An atom in a standing light wave can only have energies within certain ranges, called bands. The figure shows how the states of the lowest band are spread over energy, calculated for a mercury atom moving along one line. Read areas, not heights: the area under a curve between two energies is the fraction of states there, and each curve's total area is 1.

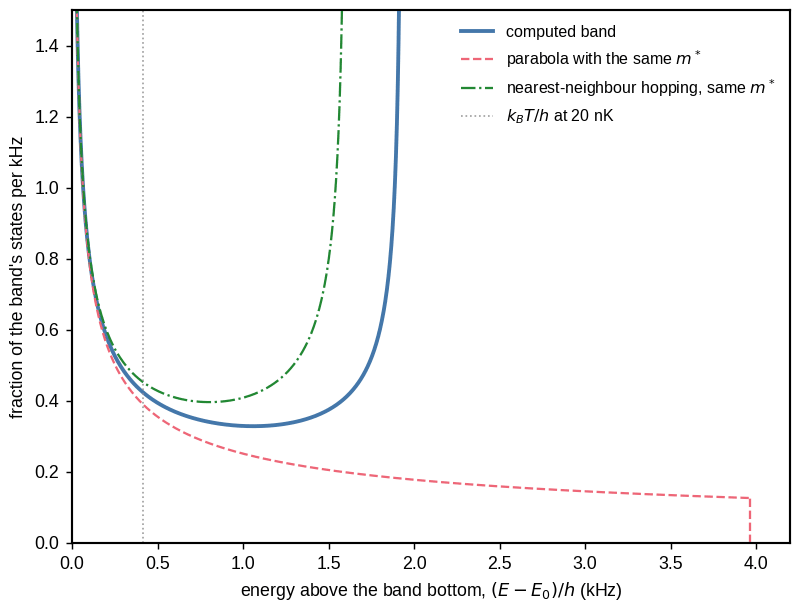

**Start at the left.** All three curves merge because they share the effective mass $m^*$, which sets how energy first rises with wave number.

**Now take an area.** Between 0.5 and 1.5 kHz the blue curve averages about 0.35 per kHz, so this strip holds about 35% of the states. The other 65% must lie in the two edge strips, though together they are only about 0.9 kHz wide. The spikes run off the plot, yet their areas are finite.

**Ask what a spike means.** States are evenly spaced in wave number. They crowd together in energy where energy hardly changes with wave number. Blue's right-hand spike therefore shows the band flattening at its top. The dashed parabola keeps steepening, so it has no second spike. Lying lower, it must stretch to almost 4 kHz to collect the same total area.